Dear colleague,

Your VCSEL array sends its heat into the GaAs substrate through small discs. How does the mean temperature rise of the emitters respond when one property of the array or substrate is changed?

I treat the substrate as a half-space of uniform conductivity $k$, with no heat flow through its surface outside the discs. Temperature rises $\theta$ are measured from the value far below. Disc $i$ is isothermal, has radius $a_i$ and delivers the heat flow $Q_i$; $d_{ij}$ is the distance between centres, and all radii are small compared with these distances. Then
\begin{equation}
\theta_i=\frac{Q_i}{4ka_i}+\sum_{j\ne i}\frac{Q_j}{2\pi k d_{ij}} .
\label{eq:start}
\end{equation}
The first term is the disc's own spreading resistance times its heat flow. The second is the far field of the other discs.

Let $S=\sum_i a_i$ and $Q=\sum_i Q_i$. Multiply \eqref{eq:start} by $a_i/S$, sum over $i$, and insert $Q_j=Qa_j/S$. With $\bar\theta=\sum_i a_i\theta_i/S$ and $R=\bar\theta/Q$ this gives Greenwood's formula,
\begin{equation}
R=\frac{1}{4kS}+\frac{1}{2\pi k S^2}\sum_{i\ne j}\frac{a_ia_j}{d_{ij}} ,
\label{eq:greenwood}
\end{equation}
where each pair is counted twice. Equal emitters with equal heat flows satisfy the inserted division of heat, and $\bar\theta$ is then their plain mean. For discs at one common temperature the division holds to lowest order in $a/d$, which gives $R$ to first order.

Now spread $n$ equal discs evenly over a large disc of radius $\alpha$, with $n$ so large that the double sum becomes an average over two points. For a point on the rim of a disc of radius $s$, the integral of $1/d$ over that disc is $4s$. Building up the large disc ring by ring gives
\begin{equation}
\left\langle \frac1d\right\rangle=\frac{2}{\pi^2\alpha^4}\int_0^\alpha 4s\,(2\pi s)\,ds=\frac{16}{3\pi\alpha},
\qquad
R=\frac{1}{4kna}+\frac{8}{3\pi^2k\alpha}.
\label{eq:disc}
\end{equation}
The last term is 1.08 times the Holm term $1/(4k\alpha)$, the resistance of a single isothermal disc of radius $\alpha$.

For a square array of $m\times m$ equal emitters with pitch $p$ and heat flow $P$ each, \eqref{eq:greenwood} becomes
\begin{equation}
\bar\theta=\frac{P}{4ka}+\frac{P\,h_m}{2\pi kp},\qquad
h_m=\frac{4}{m^2}\sum_{u=1}^{m-1}\sum_{v=0}^{m-1}\frac{(m-u)(m-v)}{\sqrt{u^2+v^2}} .
\label{eq:array}
\end{equation}
I call the two terms the own rise and the shared rise.

Take $m=8$, $p=50$ $\mu$m and $P=5$ mW, with an assumed disc radius $a=5$ $\mu$m and an assumed conductivity $k=50$ W/(m\,K). The temperatures below belong to this model.

\textbf{Prediction by reasoning.} Each change starts from the original array, and $P$ stays fixed.
\begin{enumerate}
\item \emph{Disc radius doubled.} The own rise halves and the shared rise stays. The mean falls, but by less than half.
\item \emph{Pitch doubled.} The shared rise halves and the own rise stays. This helps more than doubling the radius if the shared rise is the larger one, that is, if $2ah_m/(\pi p)>1$.
\item \emph{Conductivity lowered to 0.8 of its value.} Both terms vary as $1/k$, so the mean rises by the factor 1.25.
\item \emph{Array enlarged to $16\times16$ at the same pitch.} The own rise stays. The total heat flow quadruples while the array's width about doubles. Since the dense-limit shared resistance varies inversely with width, the shared rise should about double, and the mean should grow by less than a factor of two.
\end{enumerate}

\textbf{Calculation.} The sums are $h_8=20.2$ and $h_{16}=43.8$. Equation \eqref{eq:array} then gives, in kelvin:

\begin{center}
\begin{tabular}{lrrrr}
Case & Own & Shared & Mean & Mean/original\\
\hline
Original & 5.00 & 6.42 & 11.4 & 1\\
Radius doubled & 2.50 & 6.42 & 8.92 & 0.781\\
Pitch doubled & 5.00 & 3.21 & 8.21 & 0.719\\
Conductivity lowered & 6.25 & 8.02 & 14.3 & 1.25\\
$16\times16$ emitters & 5.00 & 14.0 & 19.0 & 1.66
\end{tabular}
\end{center}

All four signs agree with the reasoning. For the original array $2ah_8/(\pi p)=1.28$, so doubling the pitch cools the emitters more than doubling the radius. In the enlarged array the shared rise grows by the factor 2.17 instead of two, because the finite sums differ from their dense limit.

The factor $g$ multiplies the disc radius, the pitch or the conductivity, one at a time, and the mean rise $\bar\theta$ of the $8\times8$ array is plotted against it. The heat flow stays at $P=5$ mW per emitter, and the two properties not being changed keep their original values among $a=5$ $\mu$m, $p=50$ $\mu$m and $k=50$ W/(m\,K). The curves meet at the original array, $g=1$; to its right the conductivity lowers the mean most, then the pitch, then the radius, and to its left the same order holds for the heating.

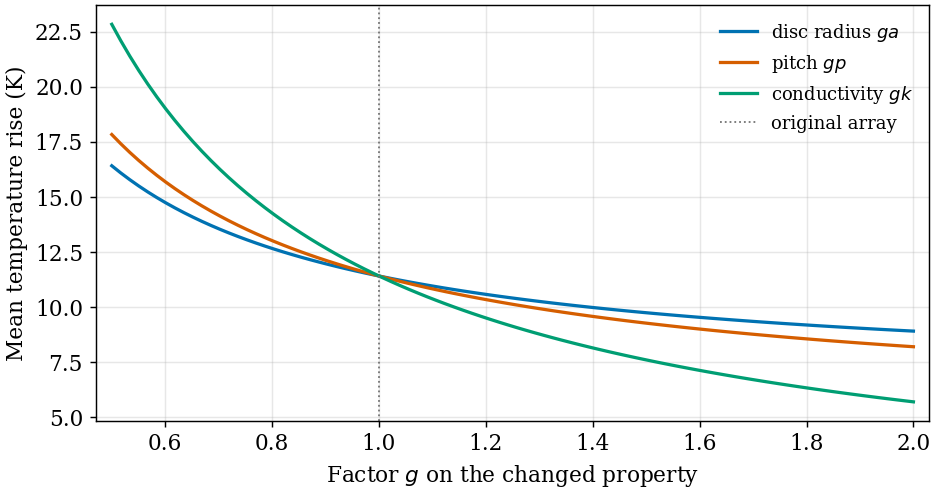

Doubling the radius puts the most strain on the premise of small discs. The surface field of an isothermal disc with rise $\theta_0$ is $(2\theta_0/\pi)\arcsin(a/d)$. At the nearest neighbour's centre, with the doubled radius, it exceeds the far field used in \eqref{eq:start} by 0.68\%.